\section*{Conduction-band mass of a rocksalt oxide from cation s and oxygen p hopping}

\subsection*{Question}

A tight-binding model describes high-pressure rocksalt ZnO. The cations form a face-centred cubic lattice with cube edge $a=2d$, and each cation has six oxygen neighbours at distance $d$ along the directions $\pm x$, $\pm y$ and $\pm z$. Each cation carries one s orbital of energy $E_s$. Each oxygen carries three p orbitals $p_x,p_y,p_z$ of energy $E_p=E_s-D$, with $D>0$. The orbitals are orthonormal, hopping connects nearest neighbours alone, and spin-orbit coupling is left out, so that each band holds two spin states.

The real number $\beta\neq 0$ is the matrix element between a cation s orbital and the orbital $p_i$ on the oxygen at $+d$ along axis $i$.

\begin{itemize}
\item[(a)] Find the four bands. [5 marks]
\item[(b)] Locate the conduction-band minima and find the effective mass $m^*$ at $\Gamma$. [4 marks]
\item[(c)] Evaluate $m^*$ and the effective density of states of the $\Gamma$ minimum at 300 K for the assumed parameters $d=0.21$ nm, $D=3$ eV and $\beta=1.5$ eV. [3 marks]
\end{itemize}

The values in (c) belong to the model with these assumed parameters.

\subsection*{Hamiltonian used by both solutions}

Bloch sums carry the phase $e^{i\mathbf{k}\cdot\mathbf{r}}$, with $\mathbf{r}$ the position of the atom. The orbital $p_i$ is odd along its axis, so the oxygen at $-d$ contributes $-\beta$. The two neighbours on axis $i$ together give
\begin{equation}
\langle s|H|p_i\rangle = \beta e^{ik_id}-\beta e^{-ik_id}=2i\beta s_i ,\qquad s_i=\sin(k_id).
\label{hop}
\end{equation}
An oxygen on another axis $j\neq i$ contributes nothing to this element: the reflection that reverses axis $i$ leaves that bond and the s orbital unchanged but reverses the sign of $p_i$. In the order $s,p_x,p_y,p_z$ the Hamiltonian is
\begin{equation}
H(\mathbf{k})=\left(\begin{array}{cccc}
E_s & 2i\beta s_x & 2i\beta s_y & 2i\beta s_z\\
-2i\beta s_x & E_p & 0 & 0\\
-2i\beta s_y & 0 & E_p & 0\\
-2i\beta s_z & 0 & 0 & E_p
\end{array}\right).
\label{ham}
\end{equation}
The sum of squared sines is written
\begin{equation}
S(\mathbf{k})=s_x^2+s_y^2+s_z^2 .
\end{equation}
Near $\Gamma$ it becomes $S=k^2d^2+O(k^4)$, where $k^2=k_x^2+k_y^2+k_z^2$.

\subsection*{Wrong attempt: this solution contains an error and its answer is wrong}

\textbf{Wrong, step 1.} Second-order perturbation theory lowers a p state that is coupled to the s state. With the total squared coupling $4\beta^2S$ and the energy distance $D$, the lowering near $\Gamma$ is
\begin{equation}
\delta=\frac{4\beta^2k^2d^2}{D}.
\label{delta}
\end{equation}

\textbf{Wrong, step 2.} All three p orbitals have a matrix element with s. There are therefore three dispersive valence bands, each at
\begin{equation}
E_v=E_p-\delta .
\label{fault}
\end{equation}

\textbf{Wrong, step 3.} The four band energies add up to the trace of $H$, which is $E_s+3E_p$. The conduction band must then lie at
\begin{equation}
E_c=E_s+3E_p-3(E_p-\delta)=E_s+3\delta .
\end{equation}

\textbf{Wrong, step 4.} Comparison with $E_s+\hbar^2k^2/(2m)$ gives
\begin{equation}
m_{\mathrm{wrong}}=\frac{\hbar^2D}{24\beta^2d^2}.
\label{wrongmass}
\end{equation}

\subsection*{The symptom}

The attempt satisfies the trace of $H$ by construction, so that trace cannot reveal the error. The trace of $(H-E_p)^2$ can. It equals the sum of the squared magnitudes of all matrix elements of $H-E_p$, and it also equals the sum of the squared band energies measured from $E_p$. From (\ref{ham}),
\begin{equation}
\mathrm{Tr}\,(H-E_p)^2=D^2+8\beta^2S=D^2+8\beta^2d^2k^2+O(k^4).
\label{moment}
\end{equation}
The four energies of the wrong attempt give instead
\begin{equation}
(D+3\delta)^2+3\delta^2=D^2+6D\delta+12\delta^2
=D^2+24\beta^2d^2k^2+O(k^4).
\end{equation}
The coefficient of $k^2$ is three times the required one, so these four energies are not the spectrum of $H$.

The same test gives the right number of bands. If $n$ valence bands are each lowered by $\delta$ and the conduction band is raised by $n\delta$, the term of order $k^2$ is $2nD\delta=8n\beta^2d^2k^2$. Equation (\ref{moment}) then requires $n=1$.

\subsection*{The faulty line}

The faulty line is (\ref{fault}), with its count of three dispersive valence bands. The three p levels are degenerate, so second-order perturbation theory must be applied to them as a matrix. The virtual passage from $p_j$ through s to $p_i$ gives
\begin{equation}
W_{ij}=-\frac{(-2i\beta s_i)(2i\beta s_j)}{D}=-\frac{4\beta^2}{D}\,s_is_j .
\end{equation}
This matrix is a multiple of the product of the vector $(s_x,s_y,s_z)$ with itself. Its eigenvalues are
\begin{equation}
-\frac{4\beta^2S}{D},\qquad 0,\qquad 0 .
\end{equation}
One combination of p orbitals takes the whole lowering, and two combinations take none. For $\mathbf{k}$ along $x$ this can be read directly from (\ref{ham}): $s_y=s_z=0$, so $p_y$ and $p_z$ have no coupling to s and stay at $E_p$.

The wrong attempt assigned the total lowering to each of the three bands. The trace condition then carried the threefold count into the conduction band.

\subsection*{Mended derivation}

\textbf{(a) Bands.} For $S>0$, define the normalised combination
\begin{equation}
|b\rangle=\frac{1}{\sqrt S}\left(s_x|p_x\rangle+s_y|p_y\rangle+s_z|p_z\rangle\right),
\qquad
\langle s|H|b\rangle=2i\beta\sqrt S .
\end{equation}
A combination $\sum_i c_i|p_i\rangle$ orthogonal to $|b\rangle$ satisfies $\sum_i s_ic_i=0$. Its matrix element with s is $2i\beta\sum_i s_ic_i=0$. There are two independent combinations of this kind. They are nonbonding and have the energy
\begin{equation}
E_{\mathrm{nb}}=E_p\qquad\mbox{(twice)}.
\end{equation}
The remaining states $|s\rangle$ and $|b\rangle$ form a two-by-two problem with the secular equation
\begin{equation}
(E-E_s)(E-E_p)=4\beta^2S .
\label{secular}
\end{equation}
Its roots are
\begin{equation}
E_\pm(\mathbf{k})=\frac{E_s+E_p}{2}\pm\sqrt{\frac{D^2}{4}+4\beta^2S(\mathbf{k})} .
\label{bands}
\end{equation}
The upper root is the conduction band and the lower root is the one dispersive valence band. At $S=0$ all couplings vanish, and the levels are $E_s$ once and $E_p$ three times, in agreement with (\ref{bands}) and the two nonbonding levels.

These bands pass the test that the wrong attempt failed. Measured from $E_p$, the two roots have the sum $D$ and the product $-4\beta^2S$, so their squares add up to $D^2+8\beta^2S$. The nonbonding levels add zero.

\textbf{(b) Minima and mass.} Since $S\geq0$, equation (\ref{bands}) gives $E_+\geq E_s$, with equality where $S=0$. This requires each $k_id$ to be an integer multiple of $\pi$. The reciprocal lattice vectors are $(\pi/d)(n_x,n_y,n_z)$ with the three integers all even or all odd. The zeros of $S$ therefore fall into four inequivalent points: $\Gamma$ and the three points X, one of which is $(\pi/d)(1,0,0)$. In this nearest-neighbour model the conduction band has its minimum $E_s$ at all four. The state there is pure cation s, because every coupling in (\ref{ham}) vanishes.

Near $\Gamma$ the square root is expanded for $4\beta^2S\ll D^2/4$:
\begin{equation}
E_+(\mathbf{k})=E_s+\frac{4\beta^2S}{D}+O(S^2)
=E_s+\frac{4\beta^2d^2}{D}\,k^2+O(k^4).
\end{equation}
The quadratic term depends on $k^2$ alone, so the mass is isotropic. Setting the coefficient equal to $\hbar^2/(2m^*)$ gives
\begin{equation}
m^*=\frac{\hbar^2D}{8\beta^2d^2} .
\label{mass}
\end{equation}
A shift of $k_id$ by $\pi$ leaves $s_i^2$ unchanged, so each X minimum has the same mass. The result holds for $D>0$, $\beta\neq0$ and the orbitals and hoppings stated in the question.

The full conduction band (\ref{bands}) is compared with the parabola of mass $m^*$ and with the wrong attempt's $E_s+3\delta$, along $k_x$ with $k_y=k_z=0$, for the assumed $d=0.21$ nm, $D=3$ eV and $\beta=1.5$ eV. The parabola of mass $m^*$ follows the band near $\Gamma$ and rises above it at larger $k_xd$. The wrong curve is three times as high as this parabola and misses the curvature of the band already at $\Gamma$.

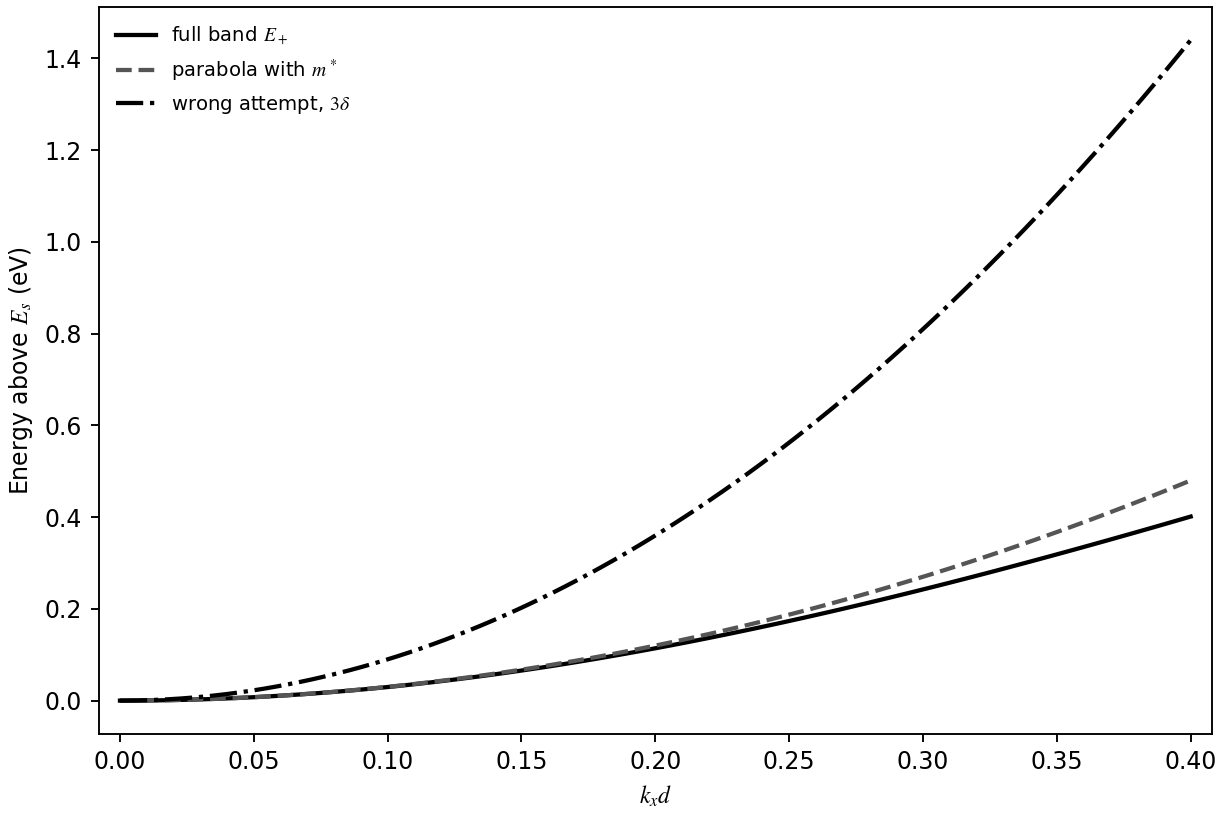

\textbf{(c) Values.} With the assumed parameters, equation (\ref{mass}) gives
\begin{equation}
m^*=0.288\,m_e ,
\end{equation}
where $m_e$ is the free-electron mass.

For Boltzmann occupation and a parabolic band, the electron density in one minimum is $N_c\exp[-(E_s-\mu)/(k_BT)]$, with $\mu$ the chemical potential. Both spins are counted, and the integral is extended over all $\mathbf{k}$:
\begin{equation}
N_c=\frac{2}{(2\pi)^3}\int e^{-\hbar^2k^2/(2m^*k_BT)}\,d^3k
=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{nc}
\end{equation}
At 300 K the $\Gamma$ minimum has $N_c$ equal to 3.88 per cube of edge 10 nm.

\subsection*{Size of the error}

Dividing (\ref{wrongmass}) by (\ref{mass}) gives
\begin{equation}
\frac{m_{\mathrm{wrong}}}{m^*}=\frac13 .
\end{equation}
The ratio does not depend on $D$, $\beta$ or $d$. In the model of rocksalt ZnO the consequences are as follows.

\begin{itemize}
\item \textbf{Mass.} The wrong attempt gives 0.0960 $m_e$ in place of 0.288 $m_e$. The mass is too small by 0.192 $m_e$.
\item \textbf{Band energy.} At $k_xd=0.1$ and $k_y=k_z=0$, equation (\ref{bands}) puts the conduction band 29.6 meV above its minimum. The wrong attempt puts it at $3\delta=90$ meV, which is too high by 60.4 meV.
\item \textbf{Density of states.} By (\ref{nc}), $N_c$ varies as the mass to the power $3/2$, so the wrong value is too small by the factor $3\sqrt3$. It is 0.746 per cube of edge 10 nm, in place of 3.88.
\item \textbf{Mobility.} In the Drude model the mobility is $e\tau/m^*$, with $e$ the elementary charge and $\tau$ the relaxation time. At equal $\tau$ the wrong mass makes the mobility three times too large.
\end{itemize}